# Voltage window of stateful tunnel-junction NAND logic: margin comments

**The result.** Two magnetic tunnel junctions, the inputs, are connected in parallel. This pair is in series with a third junction, the output, and a voltage pulse of magnitude $V$ is applied across the whole. Each junction has resistance $R$ in its parallel state P and $(1+T)R$ in its antiparallel state AP, where $T=(R_{AP}-R_P)/R_P>0$ is the tunnel magnetoresistance ratio. P stands for logical 0 and AP for logical 1. The output is preset to P. The pulse writes the NAND of the two inputs into the output if

$$I_cR\left[1+\frac{1+T}{2+T}\right]<V<I_cR\left[1+\frac{1+T}{2}\right],$$

where $I_c$ is the threshold current that takes the output from P to AP.

**The premises.** The comments below use these five.

1. *Resistances.* The two resistances of a junction do not depend on voltage. The three junctions are identical, and leads add no resistance unless a comment introduces it.
2. *Output threshold.* The polarity of the pulse drives the output toward AP. If the current at full voltage, with the output still in P, exceeds $I_c$, the output reverses, and the reversal completes while the voltage is held. If the current stays below $I_c$ throughout, the output stays in P. A current of this polarity does not return an AP output to P.
3. *Path of the reversal.* While the output reverses, its resistance lies between $R$ and $(1+T)R$.
4. *Pulse.* The voltage rises steadily from zero to $V$, is held, and falls steadily back to zero. Currents follow the momentary voltage and resistances without delay. Without current every junction keeps its state, and thermally activated reversal is left out.
5. *Inputs.* The inputs keep their states during the pulse. A later comment replaces this premise by a condition on currents.

## Beside "writes the NAND"

The NAND of two bits is 0 if both bits are 1, and it is 1 in the other three cases. The output starts at 0. The pulse therefore has two tasks:

- for inputs 00, 01 and 10 it must reverse the output;
- for inputs 11 it must leave the output alone.

The gate is stateful: both operands and result are magnetic states, and no voltage has to be read out and converted between them. The inputs act through their resistance alone, since this sets how much current the fixed voltage sends through the output. A high input resistance means a small current and hence no reversal. This is why the input pattern with the most 1s is the one that leaves the output at 0, and why the gate inverts.

## Beside "in parallel"

Let $n$ be the number of inputs in AP, so that $n=0,1,2$. The inputs share the same two nodes, and their conductances add:

$$\frac{1}{R_n}=\frac{2-n}{R}+\frac{n}{(1+T)R}=\frac{(2-n)(1+T)+n}{(1+T)R}=\frac{2+(2-n)T}{(1+T)R}.$$

With $\rho_n=R_n/R$ this gives

$$\rho_n=\frac{1+T}{2+(2-n)T},\qquad \rho_0=\frac12,\quad \rho_1=\frac{1+T}{2+T},\quad \rho_2=\frac{1+T}{2}.$$

The patterns 01 and 10 share the value $\rho_1$ because the inputs are identical. The numerator of $\rho_n$ does not depend on $n$, and the denominator falls by $T$ at each step. Since $T>0$,

$$\rho_0<\rho_1<\rho_2 .$$

This ordering carries the rest of the argument.

## Beside "the output is preset to P"

The output's resistance changes when it switches, so one must decide which value enters the threshold condition. Premise 2 decides it: the threshold is compared with the current that flows while the output is still in P. The output then contributes $R$, and the current through it at full voltage is

$$I_n=\frac{V}{R+R_n}=\frac{V}{R(1+\rho_n)} .$$

After a reversal the output contributes $(1+T)R$, and the current has dropped to

$$J_n=\frac{V}{R(1+T+\rho_n)} .$$

This lower current does not undo the result, because its polarity still favours AP. It does show that the completion of the reversal is a premise of substance. Because $\rho_n\ge\rho_0=\tfrac12$, and because $V$ lies below the upper edge $I_cR(3+T)/2$,

$$J_n\le J_0=\frac{2V}{R(3+2T)}<I_c\,\frac{3+T}{3+2T}<I_c .$$

Everywhere in the window, then, the current ends below the threshold that started the reversal. If $I_c$ is to be used in the result, it must be the threshold for a junction driven at fixed total voltage through its series resistance, with the reversal carried to its end. A threshold found at constant current meets premise 2 if the reversal also completes under the falling current.

## Beside the two inequalities

The condition $I_n>I_c$ is equivalent to $V>V_n$, with

$$V_n=I_cR(1+\rho_n).$$

The three input classes thus give three demands:

$$V>V_0,\qquad V>V_1,\qquad V<V_2 .$$

The ordering of the $\rho_n$ gives $V_0<V_1<V_2$. The first demand follows from the second and can be dropped. What remains is $V_1<V<V_2$, which is the stated window:

$$V_1=I_cR\,\frac{3+2T}{2+T},\qquad V_2=I_cR\,\frac{3+T}{2}.$$

For inputs 11 one more point needs checking, namely that the current stays below $I_c$ during the whole pulse and not just at full voltage. The output remains in P, the resistances are constant, and the current is proportional to the momentary voltage. By premise 4 this voltage never exceeds $V$. The largest current is therefore $I_2<I_c$, and premise 2 keeps the output in P.

The converse holds as well. For $V<V_1$ the output fails to reverse for inputs 01 and 10, and for $V>V_2$ it reverses for inputs 11. At the two edges themselves a current equals $I_c$, a case that premise 2 leaves undecided. This is why the inequalities are strict.

The same three thresholds sort all other voltages:

| Voltage | Patterns that reverse the output | Function written |
|---|---|---|
| $V<V_0$ | none | constant 0 |
| $V_0<V<V_1$ | 00 | NOR |
| $V_1<V<V_2$ | 00, 01, 10 | NAND |
| $V>V_2$ | all four | constant 1 |

The table presumes premise 5 in every row. A voltage that is too low for NAND can thus produce a NOR, which differs from NAND for the patterns 01 and 10.

## Beside the edges: a check by adding voltages

Each edge can be found again without the formula for $R_n$. At an edge the output carries $I_c$, so the voltage across it is $I_cR$.

*Upper edge.* Both inputs are in AP and share the current equally. Each carries $I_c/2$ and drops $I_cR(1+T)/2$. The sum with $I_cR$ is $V_2$.

*Lower edge.* One input is in P and the other in AP, with a common voltage $U$. Their currents must add up to $I_c$:

$$\frac{U}{R}+\frac{U}{(1+T)R}=I_c\quad\Longrightarrow\quad U=I_cR\,\frac{1+T}{2+T}.$$

The sum with $I_cR$ is $V_1$.

## Beside "window": its width

Subtracting the edges gives

$$V_2-V_1=I_cR\,(1+T)\left[\frac12-\frac1{2+T}\right]=I_cR\,\frac{T(1+T)}{2(2+T)} .$$

This is positive for every $T>0$, so the window is never empty under the premises. Division of the polynomials puts it in a form that shows its growth:

$$\frac{V_2-V_1}{I_cR}=\frac T2-\frac12+\frac1{2+T},\qquad \frac{d}{dT}\,\frac{V_2-V_1}{I_cR}=\frac12-\frac1{(2+T)^2}>0 .$$

The width rises steadily with $T$. For $T\to0$ it approaches $I_cR\,T/4$. For large $T$ the two edges part ways. The lower edge, $V_1=I_cR\,[2-1/(2+T)]$, stays below $2I_cR$, because the P input short-circuits the AP input ever more completely. The upper edge grows linearly in $T$, because for inputs 11 no low-resistance path is left.

A series resistance $R_s$ in the lead of the output changes each threshold to $I_c(R+R_s+R_n)$. Both edges move up by $I_cR_s$, and the width stays the same.

## Beside "the inputs keep their states"

The current that writes the output also passes through the inputs. Whether it endangers them depends on its sense relative to their layers. Take three junctions with the same layer order, each with a free-layer electrode and a fixed-layer electrode, and add the premise that reversing the current through a junction reverses the state it favours.

A bound is needed first. The voltage across the inputs is $VR_n/(R_n+R_{out})$, which falls as $R_{out}$ rises. By premise 3, $R_{out}\ge R$ at all times. The input currents are therefore largest at full voltage with the output still in P. Inserting $R_{out}=R$ gives these largest values:

| Inputs | Current in a P input | Current in an AP input |
|---|---|---|
| 00 | $V/(3R)$ | none present |
| 01 or 10 | $V(1+T)/[(3+2T)R]$ | $V/[(3+2T)R]$ |
| 11 | none present | $V/[(3+T)R]$ |

The table was computed with unchanged inputs, which looks circular. The circle is broken by considering the first moment at which an input could begin to reverse. Until then all inputs are unchanged and the table holds. If the table keeps every current below the relevant threshold, such a first moment does not occur.

**Like electrodes joined.** Let the common node touch the same kind of electrode on all three junctions. Current that enters the node through the inputs leaves it through the output, so it crosses the input stacks in the sense opposite to that in the output stack. It drives the output toward AP and the inputs toward P. Inputs in P are held in place. Inputs in AP are at risk, with a threshold $I_r$ for the reversal from AP to P. Their largest current occurs for inputs 11, since $3+T<3+2T$. Inside the window it obeys

$$\frac{V}{(3+T)R}<\frac{V_2}{(3+T)R}=\frac{I_c}{2}.$$

The condition $I_r\ge I_c/2$ therefore secures premise 5 over the full window. The factor one half comes from the equal sharing of the output current between two AP inputs.

**Unlike electrodes joined.** Let the node touch one kind of electrode on the inputs and the other kind on the output. The current now drives all three junctions toward AP. Inputs in AP are held in place, while inputs in P are at risk, with the threshold $I_c$ if they respond to current as the output does. Their largest current occurs for inputs 01 or 10, since $3(1+T)>3+2T$. It stays below $I_c$ if

$$V<V_d=I_cR\,\frac{3+2T}{1+T}.$$

This bound lies above $V_1$, because $1+T<2+T$. It lies below $V_2$ if $2(3+2T)<(3+T)(1+T)$, that is, if $6+4T<3+4T+T^2$, or

$$T>\sqrt3 .$$

For this wiring and such a $T$ the bound secures the inputs only for $V_1<V<V_d$, not up to $V_2$. The condition that secures premise 5 thus depends on the wiring.

The window between $V_1$ and $V_2$ opens steadily with $T$, but beyond $T=\sqrt3$ the falling bound $V_d$ cuts off its upper part, and the secured part narrows again. The curves show the two edges and the bound for unlike electrodes joined, all in units of $I_cR$, so that $T$ is the only parameter.

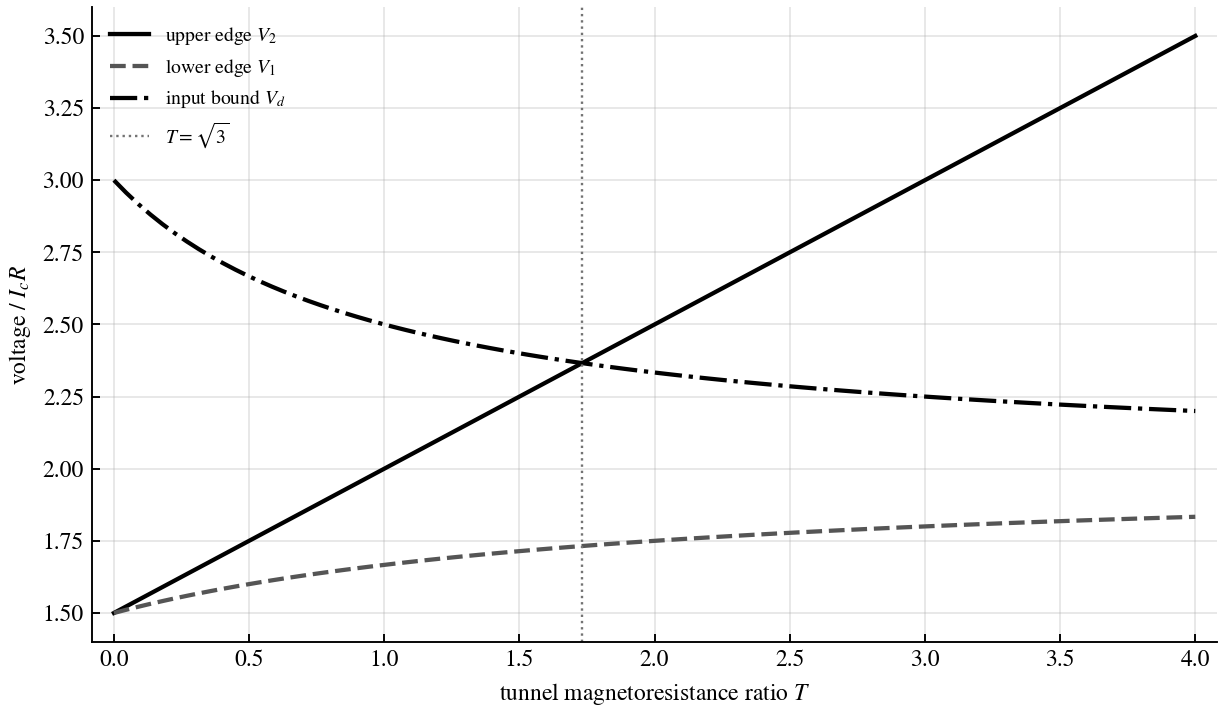

## Beside the choice of $V$ inside the window

Suppose that the output threshold is known to lie between $(1-\delta)I_c$ and $(1+\delta)I_c$, while $R$ and $T$ are fixed and the inputs remain undisturbed. One voltage must serve all these thresholds. Reversal for inputs 01 is hardest at the highest threshold, and holding for inputs 11 is hardest at the lowest:

$$(1+\delta)V_1<V<(1-\delta)V_2 .$$

Such a $V$ exists if $\delta<\delta_m$, where the two bounds meet at $\delta_m$:

$$\delta_m=\frac{V_2-V_1}{V_2+V_1}.$$

For the sum of the edges,

$$\frac{V_1+V_2}{I_cR}=\frac{2(3+2T)+(3+T)(2+T)}{2(2+T)}=\frac{T^2+9T+12}{2(2+T)},$$

and division of the width by this sum gives

$$\delta_m=\frac{T(1+T)}{T^2+9T+12}.$$

The voltage at which the bounds meet is

$$V^*=(1+\delta_m)V_1=\frac{2V_1V_2}{V_1+V_2}=I_cR\,\frac{2(3+T)(3+2T)}{T^2+9T+12}.$$

It is the harmonic mean of the edges and lies below their midpoint $V_m=(V_1+V_2)/2$. At the midpoint the tolerated lowering of the threshold is $1-V_m/V_2=(V_2-V_1)/(2V_2)$, which is smaller than $\delta_m$ because $2V_2>V_1+V_2$. The midpoint is the better choice for a different kind of error: if the threshold is fixed and the applied voltage is off by up to $\pm\Delta$, the largest tolerated $\Delta$ is half the width, and it is reached at $V_m$.

## Numerical illustration

Take a model cell of three CoFeB/MgO junctions with $T=2$, $R=3$ kΩ and $I_c=50$ µA. The voltage scale is $I_cR=150$ mV. The edges and the width are

$$V_1=262\ \text{mV},\qquad V_2=375\ \text{mV},\qquad V_2-V_1=112\ \text{mV}.$$

The NOR range begins at $V_0=225$ mV and ends at $V_1$. The tolerated spread of the output threshold is $\delta_m=17.6$ %, reached at $V^*=309$ mV. At this voltage the cell behaves as follows.

| Inputs | $R_n$ (kΩ) | Output current before reversal (µA) | Output current after reversal (µA) | Final output |
|---|---|---|---|---|
| 00 | 1.50 | 68.6 | 29.4 | 1 |
| 01, 10 | 2.25 | 58.8 | 27.5 | 1 |
| 11 | 4.50 | 41.2 | no reversal | 0 |

The first two rows start above $I_c$ and the last stays below it, as NAND requires.

For the inputs, let like electrodes be joined, and let the threshold from AP to P have the assumed value $I_r=40$ µA. The largest current in an AP input at $V^*$ is 20.6 µA, and over the whole window it stays below $I_c/2=25$ µA. Both values are below $I_r$, so the inputs survive and the full window is usable.

With unlike electrodes joined, $T$ exceeds $\sqrt3$, and the bound secures the inputs only up to $V_d=350$ mV. The secured part of the window is 87.5 mV wide, and $V^*$ lies inside it.